# Steady ammonia level in a lithography bay with chemical filters

## Problem

A lithography bay is supplied with outdoor make-up air and with recirculated air. Each stream passes its own chemical filter. Ammonia enters with the make-up air and is released by the people in the bay and by its concrete floor. The bay is a model system: entries marked "assumed" are parameters of the model, and the others are given conditions.

| Quantity | Symbol | Value | Basis |
|---|---|---|---|
| Air volume of the bay | $V$ | 1600 m³ | given |
| Make-up flow | $Q_m$ | 2 m³/s | given |
| Recirculation flow | $Q_r$ | 40 m³/s | given |
| Ammonia in outdoor air | $C_\mathrm{out}$ | 10 µg/m³ | given |
| Efficiency of make-up filter | $E_m$ | 0.90 | assumed |
| Efficiency of recirculation filter | $E_r$ | 0.90 | assumed |
| Number of people | $N$ | 12 | given |
| Emission per person | $g$ | 0.3 µg/s | assumed |
| Area of concrete | $A_c$ | 400 m² | given |
| Net emission of concrete per area | $j_c$ | 0.015 µg/(m² s) | assumed |
| Wall panels: area | $A_1$ | 320 m² | given |
| Wall panels: uptake velocity | $k_1$ | 0.5 mm/s | assumed |
| Tool housings: area | $A_2$ | 600 m² | given |
| Tool housings: uptake velocity | $k_2$ | 0.2 mm/s | assumed |
| Temperature | $T$ | 295 K | given |
| Pressure | $p$ | 100000 Pa | given |
| Mass of an ammonia molecule | $m$ | 17.03 u | given |

The bay has an ammonia limit of 1 ppb, where 1 ppb is a mole fraction of $10^{-9}$.

1. Find the steady ammonia concentration and the share of each source and sink.
2. Convert the concentration to a mole fraction and compare it with the limit.
3. Find the lowest efficiency of the recirculation filter that keeps the steady level within the limit.
4. The recirculated air is suddenly led around its filter, at unchanged flow. Find the new steady level and the time until the limit is reached.

## Conventions and premises

- $C$ is the mass of ammonia per volume of air. All flows and concentrations, including $C_\mathrm{out}$, refer to the temperature and pressure of the bay.
- The air is well mixed, so the exhaust air, the return air and the air next to the surfaces all have the concentration $C$.
- A filter of efficiency $E$ passes the fraction $1-E$ of the ammonia that reaches it. Make-up air joins the recirculated air downstream of the recirculation filter and so passes the make-up filter alone.
- The air volume in the bay is constant. Exhaust and leakage together therefore carry away the flow $Q_m$.
- A surface $i$ takes up the mass $k_iC$ per area and time, and gives nothing back.
- The concrete emits at a constant net rate. It is counted as a source and does not appear among the uptake surfaces.

## Deriving the formula

The ammonia in the bay has the mass $VC$. Its rate of change is what enters minus what leaves:

$$
V\frac{dC}{dt}=Q_m(1-E_m)C_\mathrm{out}+G+Q_r(1-E_r)C-(Q_m+Q_r)C-\sum_i k_iA_i\,C .
$$

Here $G=Ng+j_cA_c$ is the total emission inside the bay. The third term is the ammonia that returns through the recirculation filter. The fourth is what leaves with the exhaust and return air. Together these two terms give $-(Q_m+E_rQ_r)C$, so the balance becomes

$$
V\frac{dC}{dt}=P-LC,
$$

$$
P=Q_m(1-E_m)C_\mathrm{out}+G,\qquad L=Q_m+E_rQ_r+\sum_i k_iA_i .
$$

$P$ is a mass per time. $L$ is a volume per time: the flow of clean air that would remove ammonia at the same rate. In the steady state $dC/dt=0$, and

$$
C_s=\frac{P}{L}=\frac{Q_m(1-E_m)C_\mathrm{out}+G}{Q_m+E_rQ_r+\sum_i k_iA_i}.
$$

For constant $P$ and $L$ and a starting value $C_0$, the balance has the solution

$$
C(t)=C_s+(C_0-C_s)\,e^{-Lt/V}.
$$

## Solution

### 1. Steady concentration

The three sources are

- make-up air: $Q_m(1-E_m)C_\mathrm{out}=$ 2 µg/s,
- people: $Ng=$ 3.60 µg/s,
- concrete: $j_cA_c=$ 6 µg/s.

Their sum is $P=$ 11.6 µg/s.

The three contributions to $L$ are

- exhaust and leakage: $Q_m=$ 2 m³/s,
- recirculation filter: $E_rQ_r=$ 36 m³/s,
- surfaces: $k_1A_1+k_2A_2=$ 0.280 m³/s.

Their sum is $L=$ 38.3 m³/s. The steady concentration is therefore

$$
C_s=\frac{11.6\ \mathrm{\mu g/s}}{38.3\ \mathrm{m^3/s}}=0.303\ \mathrm{\mu g/m^3}.
$$

Multiplying each contribution to $L$ by $C_s$ gives the removal rates, whose sum equals $P$:

| Source | Share of $P$ | Sink | Removal rate | Share of removal |
|---|---|---|---|---|
| Make-up air | 17.2 % | Exhaust and leakage | 0.606 µg/s | 5.2 % |
| People | 31.0 % | Recirculation filter | 10.9 µg/s | 94.0 % |
| Concrete | 51.7 % | Surfaces | 0.0848 µg/s | 0.7 % |

The concrete is the largest source, and the recirculation filter is the largest sink. Because $C_s$ is proportional to $P$ at fixed $L$, a make-up filter with $E_m=1$ would lower the level by the share of the make-up air, 17.2 %.

### 2. Mole fraction

For an ideal gas mixture, air has $p/(k_BT)$ molecules per volume, and ammonia has $C/m$. The mole fraction is their ratio:

$$
x=\frac{C\,k_BT}{m\,p}.
$$

With the given $T$, $p$ and $m$, a concentration of 1 µg/m³ corresponds to 1.44 ppb. The steady level is

$$
x_s=0.436\ \mathrm{ppb},
$$

which lies below the limit of 1 ppb.

### 3. Lowest filter efficiency

The limit $x_\mathrm{lim}$ corresponds to the concentration

$$
C_\mathrm{lim}=\frac{x_\mathrm{lim}\,m\,p}{k_BT}=0.694\ \mathrm{\mu g/m^3}.
$$

$L$ grows with $E_r$, so the steady level falls as the efficiency rises. Setting $C_s=C_\mathrm{lim}$ and solving for the efficiency gives its lowest permitted value:

$$
E_{r,\min}=\frac{1}{Q_r}\left(\frac{P}{C_\mathrm{lim}}-Q_m-\sum_i k_iA_i\right).
$$

The required removal flow is $P/C_\mathrm{lim}=$ 16.7 m³/s. Hence

$$
E_{r,\min}=\frac{(16.7-2-0.280)\ \mathrm{m^3/s}}{40\ \mathrm{m^3/s}}=0.361.
$$

With the other data unchanged, the filter can age from an efficiency of 0.90 to this value before the steady level reaches the limit.

The plot below shows the steady mole fraction $x_s$ against the efficiency $E_r$, with all other data held at the values in the table of the problem. As the efficiency falls, the level rises ever more steeply and crosses the limit of 1 ppb at $E_{r,\min}=$ 0.361.

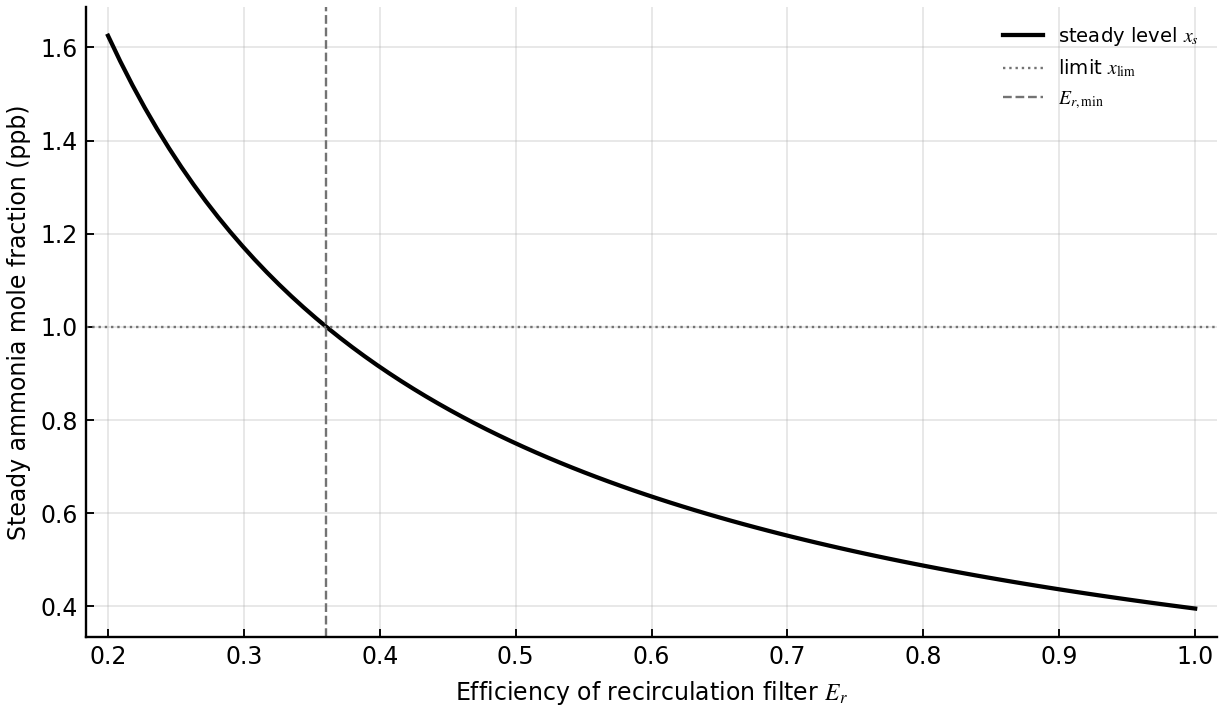

### 4. Filter bypassed

With the filter bypassed, $E_r=0$. The recirculation flow then drops out of $L$: it moves the air but removes no ammonia. What remains is

$$
L_b=Q_m+\sum_i k_iA_i=2.28\ \mathrm{m^3/s},
$$

and the new steady concentration is

$$
C_b=\frac{P}{L_b}=5.09\ \mathrm{\mu g/m^3},
$$

or 7.33 ppb. This is above the limit, so the limit is crossed on the way.

The concentration starts at $C_s$ from part 1 and approaches $C_b$ with the time constant $V/L_b=$ 702 s. Setting $C(t)=C_\mathrm{lim}$ in the time-dependent solution gives

$$
t_\mathrm{lim}=\frac{V}{L_b}\ln\frac{C_b-C_s}{C_b-C_\mathrm{lim}}=59.9\ \mathrm{s}.
$$

## Results

| Quantity | Value |
|---|---|
| Steady level with filter | 0.303 µg/m³, or 0.436 ppb |
| Lowest efficiency of recirculation filter | 0.361 |
| Steady level with filter bypassed | 5.09 µg/m³, or 7.33 ppb |
| Time from bypass to limit | 59.9 s |

These values belong to the model bay with its assumed efficiencies, emission rates and uptake velocities.